\section*{Question}

I am modelling the surface of an anatase TiO$_2$ film grown by atomic layer deposition, after crystallites have spread over the whole surface. In the model, $N$ hemispherical crystals per unit area sit at random positions. They all start together and have grown to the same radius $R$. I would like to show that the rms roughness approaches $1/(2\pi N R)$ when $\pi N R^2$ is large. Why does the roughness fall while the film gets thicker, and what is the first correction to this law?

\section*{Answer}

The height at a point depends on the distance to the nearest crystal centre. The density $N$ fixes the statistics of that distance, and growth leaves them unchanged. Growth does flatten the caps, so the same distances produce smaller height differences. The derivation below turns this into the stated law.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The starting surface is the plane $z=0$. Crystal centres lie in it as a homogeneous Poisson process of density $N$: the number of centres in a region of area $A$ has a Poisson distribution of mean $NA$, and numbers in disjoint regions are independent.
\item All crystals start at cycle zero with zero radius. Each cycle adds a conformal layer of thickness $g$ to the crystalline solid, that is, all points with $z\ge 0$ within distance $g$ of it. Nothing nucleates later, and bare surface stays at $z=0$.
\item The height $h$ is measured from $z=0$. The rms roughness $w$ is the standard deviation of the height,
\begin{equation}
w^2=\langle h^2\rangle-\langle h\rangle^2 ,
\end{equation}
where the brackets denote the mean over random placements.
\end{enumerate}

This mean also describes one large sample. The height at a point depends on centres within distance $R$ of it, so heights at points more than $2R$ apart are independent. The variance of the average of $h$ over an area $A$ is therefore at most $4\pi R^2\,\mathrm{Var}(h)/A$, which vanishes as $A\to\infty$. The same argument holds for $h^2$.

\subsection*{Step 1: from conformal growth to a height formula}

Suppose that the solid is a union of half-balls of radius $R$. A point with $z\ge0$ at distance at most $R+g$ from a centre can be moved towards that centre by at most $g$ to reach the half-ball, and it stays in $z\ge0$ on the way. Conversely, by the triangle inequality, a point within $g$ of a half-ball is within $R+g$ of its centre. One cycle thus turns the union of half-balls of radius $R$ into the union of half-balls of radius $R+g$. Starting from zero radius, $n$ cycles give
\begin{equation}
R=ng .
\end{equation}

Above a point of the plane at distance $r_i<R$ from centre $i$, that half-ball fills the interval $0\le z\le\sqrt{R^2-r_i^2}$. The union of such intervals reaches up to the largest of these heights, which belongs to the nearest centre. With $r$ the distance to the nearest centre,
\begin{equation}
h=\begin{cases}\sqrt{R^2-r^2}, & r<R,\\ 0, & r\ge R.\end{cases}
\end{equation}

\subsection*{Step 2: statistics of the nearest distance}

The nearest centre is farther away than $r$ if the disc of area $\pi r^2$ around the point is empty. The Poisson premise gives
\begin{equation}
P(\text{nearest distance}>r)=e^{-\pi N r^2}.
\end{equation}
Define
\begin{equation}
u=\pi N r^2,\qquad x=\pi N R^2 .
\end{equation}
Then $P(\text{value}>u)=e^{-u}$, so $u$ has the probability density $e^{-u}$ on $u\ge0$. Its moments are
\begin{equation}
\langle u^k\rangle=\int_0^\infty u^k e^{-u}\,du=k! .
\end{equation}
In particular $\langle u\rangle=1$ and $\mathrm{Var}(u)=2-1=1$. The height becomes
\begin{equation}
h=R\sqrt{1-u/x}\quad (u<x),\qquad h=0\quad (u\ge x).
\end{equation}
The bare fraction of the surface is $P(u\ge x)=e^{-x}$. Complete surface crystallisation is the limit $x\to\infty$, in which this fraction vanishes.

\subsection*{Step 3: the large-$x$ limit with its first correction}

Introduce the length
\begin{equation}
\ell=\frac{R}{2x}=\frac{1}{2\pi N R}
\end{equation}
and measure how far the surface lies below the top height $R$ in units of it:
\begin{equation}
Y=\frac{R-h}{\ell}.
\end{equation}
Since $h=R-\ell Y$ and $R$ is a constant,
\begin{equation}
w=\ell\sqrt{\mathrm{Var}(Y)} .
\end{equation}
It remains to show that $\mathrm{Var}(Y)\to1$.

For $u<x$ put $v=u/x$, so that $Y=2x\,(1-\sqrt{1-v})$. The binomial series gives
\begin{equation}
1-\sqrt{1-v}=\frac v2+\frac{v^2}{8}+v^3\rho(v),
\end{equation}
where $\rho$ is a power series with positive coefficients. It increases on $0\le v\le1$, up to $\rho(1)=1-\frac12-\frac18=\frac38$. Hence
\begin{equation}
Y=u+\frac{u^2}{4x}+E,\qquad 0\le E\le\frac{3u^3}{4x^2}\quad(u<x).
\end{equation}

For $u\ge x$ the surface is bare and $Y=2x$. Use the same definition, $E=2x-u-u^2/(4x)$. Because $u/x\ge1$, the positive term obeys $2x\le2u^3/x^2$, and the two subtracted terms add up to at most $5u^3/(4x^2)$. Both cases are therefore covered by
\begin{equation}
|E|\le\frac{2u^3}{x^2}\qquad(u\ge0).
\end{equation}

All moments of $u$ are finite. By the Cauchy--Schwarz inequality, the covariance of $E$ with $u+u^2/(4x)$ is $O(x^{-2})$, and the variance of $E$ is $O(x^{-4})$. This leaves
\begin{equation}
\mathrm{Var}(Y)=\mathrm{Var}(u)+\frac{1}{2x}\,\mathrm{Cov}(u,u^2)+O(x^{-2}).
\end{equation}
The covariance follows from the factorial moments:
\begin{equation}
\mathrm{Cov}(u,u^2)=\langle u^3\rangle-\langle u\rangle\langle u^2\rangle=6-2=4 .
\end{equation}
Thus $\mathrm{Var}(Y)=1+2/x+O(x^{-2})$. Taking the square root gives
\begin{equation}
\boxed{\,w=\frac{1}{2\pi N R}\left[1+\frac{1}{\pi N R^2}+O\!\left(\frac{1}{(\pi N R^2)^2}\right)\right]\,}
\end{equation}
The ratio of $w$ to $1/(2\pi NR)$ tends to 1 as $\pi NR^2\to\infty$, which is the result you asked for. The first correction is positive.

\subsection*{Why the surface becomes smoother}

To leading order the height is
\begin{equation}
h\simeq R-\frac{r^2}{2R}.
\end{equation}
The spread of $r^2$ is $1/(\pi N)$, whatever the radius. Dividing it by $2R$ gives $\ell$. With $R=ng$, the leading law in terms of cycles is
\begin{equation}
w\simeq\frac{1}{2\pi N g\,n}.
\end{equation}
At fixed $N$ and $g$, doubling the number of cycles halves this leading value.

The distribution of heights shows the same thing. The surface lies more than $y$ below the top height, with $0\le y<R$, if $r^2>R^2-(R-y)^2=2Ry-y^2$. Setting $y=\ell\eta$ and using $\pi N\ell^2=1/(4x)$,
\begin{equation}
P(R-h>\ell\eta)=\exp\!\left(-\eta+\frac{\eta^2}{4x}\right),\qquad 0\le\eta<2x .
\end{equation}
At fixed $\eta$ this tends to $e^{-\eta}$. The depth below the top height becomes exponentially distributed with scale $\ell$, and an exponential distribution has equal mean and standard deviation. So $\ell$ is both the limiting roughness and the limiting mean depth below $R$.

\subsection*{Step 4: closed form at finite coverage}

The roughness can also be written down without taking the limit. The second moment is
\begin{equation}
\frac{\langle h^2\rangle}{R^2}=\int_0^x\left(1-\frac ux\right)e^{-u}\,du=1-\frac{1-e^{-x}}{x}.
\end{equation}
For the first moment substitute $t=\sqrt{1-u/x}$, so $u=x(1-t^2)$ and $du=-2xt\,dt$:
\begin{equation}
\frac{\langle h\rangle}{R}=\int_0^1 t\;2xt\,e^{-x(1-t^2)}\,dt .
\end{equation}
The factor $2xt\,e^{-x(1-t^2)}$ is the derivative of $e^{-x(1-t^2)}$. Integration by parts therefore gives
\begin{equation}
\frac{\langle h\rangle}{R}=1-G(x),\qquad G(x)=\int_0^1 e^{-x(1-t^2)}\,dt .
\end{equation}
Subtracting the square of the mean from the second moment yields
\begin{equation}
w=R\sqrt{2G(x)-G(x)^2-\frac{1-e^{-x}}{x}} .
\end{equation}
This holds for every $x>0$ under the premises above and includes the bare patches.

The table compares the closed form with the expansion. Its last column, $w\sqrt{\pi N}=(w/\ell)/(2\sqrt x)$, follows the roughness at fixed $N$ while $R$ grows.

\begin{center}
\begin{tabular}{ccccc}
\hline
$x$ & bare fraction $e^{-x}$ & $w/\ell$, closed form & $1+1/x$ & $w\sqrt{\pi N}$\\
\hline
2 & 0.135 & 1.298 & 1.500 & 0.459\\
5 & 0.00674 & 1.392 & 1.200 & 0.311\\
10 & 4.54 × 10⁻⁵ & 1.143 & 1.100 & 0.181\\
20 & 2.06 × 10⁻⁹ & 1.057 & 1.050 & 0.118\\
50 & 1.93 × 10⁻²² & 1.021 & 1.020 & 0.0722\\
\hline
\end{tabular}
\end{center}

The last column falls from each row to the next: over these coverages the surface smooths as the crystals grow. In every listed row $w/\ell$ exceeds 1, so the leading law gives too small a roughness there.

\subsection*{Numerical illustration: a model anatase film}

Take a model anatase TiO$_2$ film with an assumed crystal density $N$ of 10¹¹ cm$^{-2}$ and an assumed layer thickness $g$ of 0.05 nm per cycle. After 2000 cycles the radius is
\begin{equation}
R=ng,
\end{equation}
which equals 100 nm. The coverage parameter $x=\pi NR^2$ is then 31.4, and the bare fraction $e^{-x}$ is 2.3 × 10⁻¹⁴.

The successive results for this film are:
\begin{itemize}
\item leading law, $w\simeq1/(2\pi NR)$: 1.592 nm;
\item with the first correction, $w\simeq\ell(1+1/x)$: 1.642 nm;
\item closed form: 1.647 nm.
\end{itemize}
The leading law lies 3.3\% below the closed form. The mean thickness $R[1-G(x)]$ is 98.38 nm.

If the same film receives twice as many cycles, $R$ doubles and $x$ grows fourfold. The closed form then gives a roughness of 0.8022 nm, which is 0.487 times the earlier value, while the leading law predicts a factor of $1/2$. These numbers belong to the model film, since they rest on the assumed $N$ and $g$.

The roughness $w$ of the model film is plotted against the number of cycles $n$ on logarithmic axes, with $N$ fixed at 10¹¹ cm$^{-2}$ and $g$ at 0.05 nm per cycle. The closed form first rises, passes through a maximum and then falls towards the straight line of the leading law. At large $n$ the first correction brings the approximation closer to the closed form, whereas at small $n$ both approximations fail.

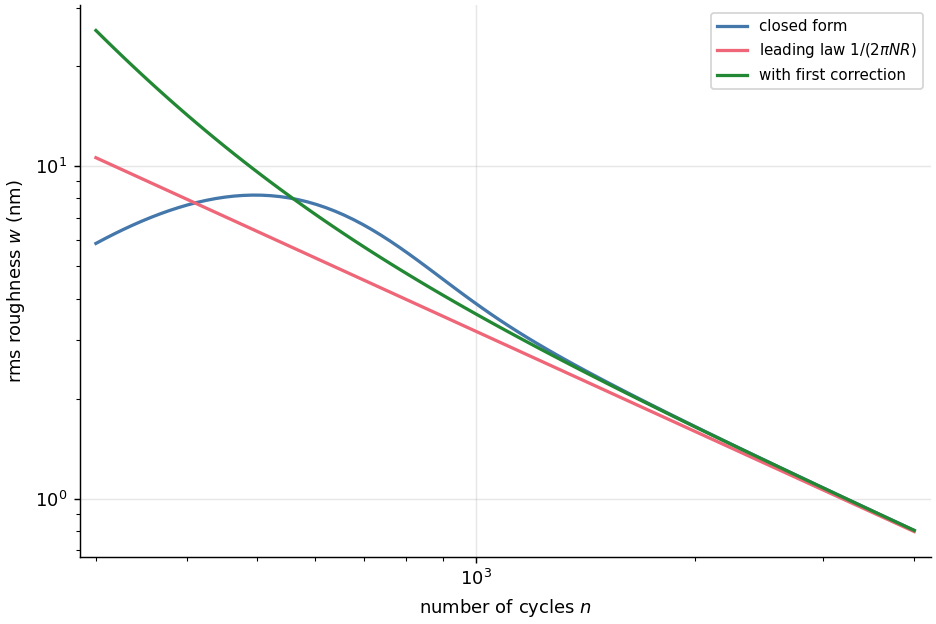

